# All-or-none testing of dies before multichip assembly

A stream of dies goes to multichip assembly. Each die can be tested before it is mounted, or mounted untested. The question is how many dies of a lot to test so that the mean cost is least. The answer depends on the defective fraction, on two costs and on the probability that the die test catches a defective die.

## Premises and conventions

A lot holds $N$ dies.

- **Stable process.** Each die is defective with the same known probability $p$, independently of the others.
- **Test cost.** Testing one die costs $k_1>0$, whatever the outcome.
- **Downstream cost.** The module test finds every defective die that was mounted, and that die is replaced. Compared with rejection before assembly, this adds a cost $k_2>0$ per defective die. The charges add when a module holds several defective dies.
- **Coverage.** The die test rejects a defective die with probability $d$, where $0<d\le 1$, independently from die to die. It passes every good die.
- **Disposition.** Rejected dies are not mounted. All other dies, tested or not, are mounted. A site left open is filled from the same stream, and each die is charged to its own lot.

An *escape* is a defective die that gets mounted, either because it was not tested or because the test missed it. Costs that are the same for every test plan are left out. All costs are in one arbitrary cost unit.

The model system has a lot of 10000 dies and these assumed parameters: $p$ = 0.018, $k_1$ = 0.6, $k_2$ = 40 and $d$ = 0.75.

## Wrong attempt: the test is treated as perfect

**This derivation is wrong, and so is its answer.** It is written out so that the fault can be located.

Let $n$ of the $N$ dies be tested. The test bill is

$$T = n k_1. \tag{W1}$$

A tested defective die is rejected, so escapes come from the untested dies alone. Their mean number is

$$U = (N-n)\,p. \tag{W2}$$

The mean cost is therefore

$$C_{\text{wrong}}(n) = n k_1 + (N-n)\,p k_2 = N p k_2 + n\,(k_1 - p k_2). \tag{W3}$$

This is linear in $n$. It is least at $n=0$ if $p<k_1/k_2$, and at $n=N$ if $p>k_1/k_2$. The break-even fraction comes out as

$$p_{\text{wrong}} = \frac{k_1}{k_2}. \tag{W4}$$

For the model lot, (W4) gives 0.0150. The defective fraction 0.018 lies above it, so the attempt concludes: test every die. It predicts a cost of 7200 without testing and 6000 with full testing, a saving of 1200 per lot.

## The symptom

The coverage $d$ appears in the premises but nowhere in (W4). Let $d$ fall towards zero. In that limit the tester passes every die, good or bad. Full testing then removes nothing and adds $Nk_1$ to the bill, so it must lose to no testing for every $p$. Yet (W4) still recommends full testing whenever $p>k_1/k_2$, and (W3) still promises the same saving. A rule that buys a test which rejects nothing cannot be right.

A count shows the same fault at the actual coverage. With $n=N$, (W2) predicts no defective die in any module. Under the premises, a tested die is an escape with probability $p(1-d)$: it must be defective, and the test must miss it. The mean number of escapes from the fully tested lot is

$$N p (1-d),$$

which is 45 for the model lot. Because the dies are independent, the probability that the lot has no escape at all is

$$\left[1-p(1-d)\right]^N,$$

or 2.6 × 10⁻²⁰. The module-test record of one fully tested lot would thus expose the attempt.

## The faulty line

The fault is in **(W2)**. It replaces "tested" by "caught". The $n$ tested dies contain $np$ defective dies on average, and the test misses a fraction $1-d$ of them. The correct mean number of escapes is

$$U = (N-n)\,p + n p\,(1-d) = N p - n d p. \tag{1}$$

Line (W1) stands. The algebra from (W2) to (W4) is also sound, but it carries the fault forward. Each tested die removes $dp$ escapes on average, not $p$.

## The mended derivation

### A fixed number of tested dies

Adding the test bill $nk_1$ to the downstream cost $k_2U$ from (1) gives

$$C(n) = N p k_2 + n\,(k_1 - d p k_2). \tag{2}$$

The bracket is the net mean cost of testing one more die: the test fee less the downstream cost it avoids. It does not depend on $n$, so the first tested die and the last have the same mean value. Three cases follow:

- If $d p k_2<k_1$, every tested die raises the mean cost, and $n=0$ is best.
- If $d p k_2>k_1$, every tested die lowers it, and $n=N$ is best.
- If $d p k_2=k_1$, all values of $n$ cost the same.

The break-even defective fraction is

$$\boxed{\,p^{*}=\frac{k_1}{d\,k_2}\,} \tag{3}$$

**Rule.** Test no dies if $p<p^*$, and test all dies if $p>p^*$. For $d=1$ the threshold is $k_1/k_2$; imperfect detection raises it by the factor $1/d$. If $d k_2\le k_1$, then $p^*\ge 1$, and no defective fraction below 1 justifies the test.

### Plans that react to test results

A sampling plan may test a few dies first and then decide about the rest. Equation (2) was derived for a fixed $n$, so such plans need a separate step.

Number the dies in a fixed order. Define three indicators for die $i$, each equal to 0 or 1:

- $X_i=1$ if the die is defective.
- $D_i=1$ if the test would catch a defect on this die.
- $A_i=1$ if the plan tests the die.

The cost of the lot is

$$C=\sum_{i=1}^{N}\left[k_1A_i+k_2X_i(1-A_iD_i)\right].$$

The decision $A_i$ may use the results of earlier dies. It cannot use the result of die $i$, which does not exist yet. Since the dies are independent and $p$ is known, $A_i$ is independent of $X_iD_i$, and

$$\langle A_iX_iD_i\rangle = d\,p\,\langle A_i\rangle .$$

Let $M=\sum_iA_i$ be the number of dies tested. Taking the mean of the cost gives

$$\langle C\rangle = N p k_2 + \langle M\rangle\,(k_1-d p k_2). \tag{4}$$

This is (2) with $n$ replaced by $\langle M\rangle$. Since $0\le\langle M\rangle\le N$, the mean cost of any such plan lies between the costs of no testing and full testing, or equals one of them. Partial sampling is therefore never strictly better than the better of the two extremes.

### A sampling plan in numbers

Take a plan that tests the first 100 dies and then tests the remainder if more than 2 of them are rejected. A tested die is rejected with probability $dp$, so the number of rejects $r$ in a sample of size $s$ is binomial. With acceptance number $a$,

$$\langle M\rangle = s+(N-s)\left[1-\sum_{r=0}^{a}\binom{s}{r}(dp)^r(1-dp)^{s-r}\right].$$

For the model lot, (4) gives:

| Plan | Mean number of dies tested | Mean cost per lot |
|---|---:|---:|
| No testing | 0 | 7200 |
| Sample, then decide | 1620 | 7297 |
| Full testing | 10000 | 7800 |

The sampling plan costs more than no testing and less than full testing. Its sample cannot improve the decision, because $p$ is already known and the results say nothing about the untested dies.

## The size of the error

**Threshold.** The mended break-even fraction is 0.0200, against 0.0150 in the wrong attempt. From (W4) and (3),

$$\frac{p^*-p_{\text{wrong}}}{p^*}=1-d,$$

so the wrong threshold is too low by 25 percent of the right one.

**Decision.** The defective fraction 0.018 lies between the two thresholds. The wrong rule says "test all", and the mended rule says "test none".

The plot below shows the mean cost per lot against the defective fraction $p$, with $N$ = 10000, $k_1$ = 0.6, $k_2$ = 40 and $d$ = 0.75 held fixed. The no-testing line meets the wrong line for full testing at $p_{\text{wrong}}$, but meets the mended one only at $p^*$. At the model lot's defective fraction, no testing therefore lies above the wrong line and below the mended one.

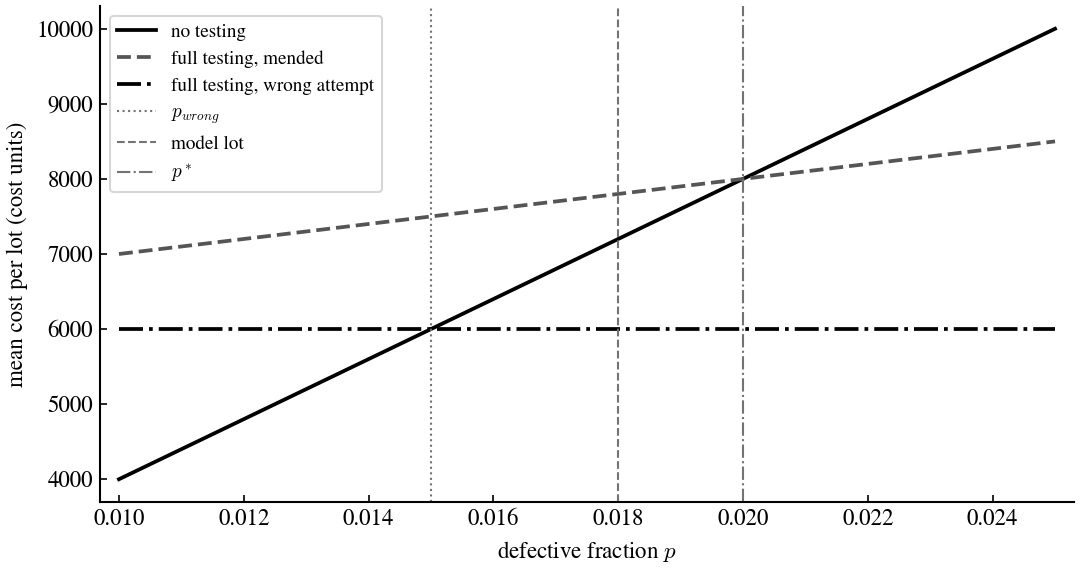

**Money.** Full testing costs

$$C(N)=N\left[k_1+(1-d)\,p k_2\right],$$

which is 7800 per lot. No testing costs 7200. The promised saving of 1200 turns into an extra cost of 600.0. The gap between promise and result is the downstream cost of the missed dies,

$$N(1-d)\,p k_2,$$

or 1800 per lot.

**Largest penalty from the wrong decision.** The two rules disagree for

$$\frac{k_1}{k_2}<p<\frac{k_1}{d k_2}.$$

In this band the wrong rule costs $k_1-d p k_2$ per die more than the right one. The penalty falls as $p$ rises and vanishes at the upper edge. At the lower edge it approaches

$$k_1-d k_2\,\frac{k_1}{k_2}=(1-d)\,k_1.$$

With the assumed costs and coverage, this bound is 0.150 per die, or 1500 per lot. Above the band both rules choose full testing, but the wrong cost formula still overstates the saving by $(1-d)pk_2$ per die.

## Two ways to use the result

### The coverage a test must reach

For a given defective fraction, (3) can be solved for the coverage at which full testing breaks even:

$$d^*=\frac{k_1}{p k_2}.$$

For the model lot this is 0.833. The saving from full testing is $N(d p k_2-k_1)$. The table evaluates it for four assumed coverages, with the other parameters unchanged. A negative saving is an extra cost.

| Coverage $d$ | Break-even fraction $p^*$ | Saving per lot |
|---:|---:|---:|
| 1.00 | 0.0150 | 1200 |
| 0.90 | 0.0167 | 480 |
| 0.75 | 0.0200 | −600 |
| 0.50 | 0.0300 | −2400 |

The sign changes between the second and third rows, where the coverage passes $d^*$.

### Defective fraction or reject fraction

The die test does not report $p$. Its mean reject fraction is

$$\rho=d\,p,$$

since good dies pass. The condition $d p k_2>k_1$ can therefore be written as

$$\rho>\frac{k_1}{k_2}.$$

The ratio $k_1/k_2$ is thus the right threshold for the *reject* fraction, while $k_1/(d k_2)$ is the right threshold for the *defective* fraction. For the model lot, $\rho$ = 0.0135, which is below 0.0150. Both forms give the same decision: do not test. Dividing the threshold by $d$ while also using $\rho$ in place of $p$ would count the missed dies twice.

## Exercises

**1. A second test pass.** Another lot has an assumed defective fraction of 0.05. Costs and coverage are as before. Dies that pass the first test may be tested again at the same cost. Given that a die is defective, the second pass catches it with probability $d$, independently of the first. How many passes should be made?

*Solution.* The fraction 0.05 exceeds $p^*$ = 0.0200, so the first pass pays. A die passes it with probability $1-dp$, and it is defective and passes with probability $p(1-d)$. Among the passed dies the defective fraction is

$$p'=\frac{p(1-d)}{1-d p},$$

which is 0.0130. The passed dies are again independent, so the rule applies to them with $p'$ in place of $p$. Since $p'<p^*$, the second pass does not pay. It would add a net 0.210 per die retested. One pass is best of the two choices. The faulty line (W2) would have set $p'=0$.

**2. Good dies rejected by mistake.** Drop the premise that every good die passes. Let the test reject a good die with probability $f$, and let each such loss cost $k_3$, the cost of supplying another good die. Find the new break-even fraction for the assumed values $f$ = 0.01 and $k_3$ = 5.

*Solution.* A tested die is good and rejected with probability $(1-p)f$. The net mean cost of testing one die becomes

$$k_1+(1-p)f k_3-d p k_2.$$

Setting it to zero and solving for $p$ gives

$$p^{*}_{f}=\frac{k_1+f k_3}{d k_2+f k_3}.$$

Its difference from (3) is

$$p^*_f-p^*=\frac{f k_3\,(d k_2-k_1)}{d k_2\,(d k_2+f k_3)}.$$

This is positive when $d k_2>k_1$, so false rejects raise the threshold further. For the assumed values it moves from 0.02000 to 0.02163. The net cost per tested die is still independent of how many dies are tested, so the choice remains all or none.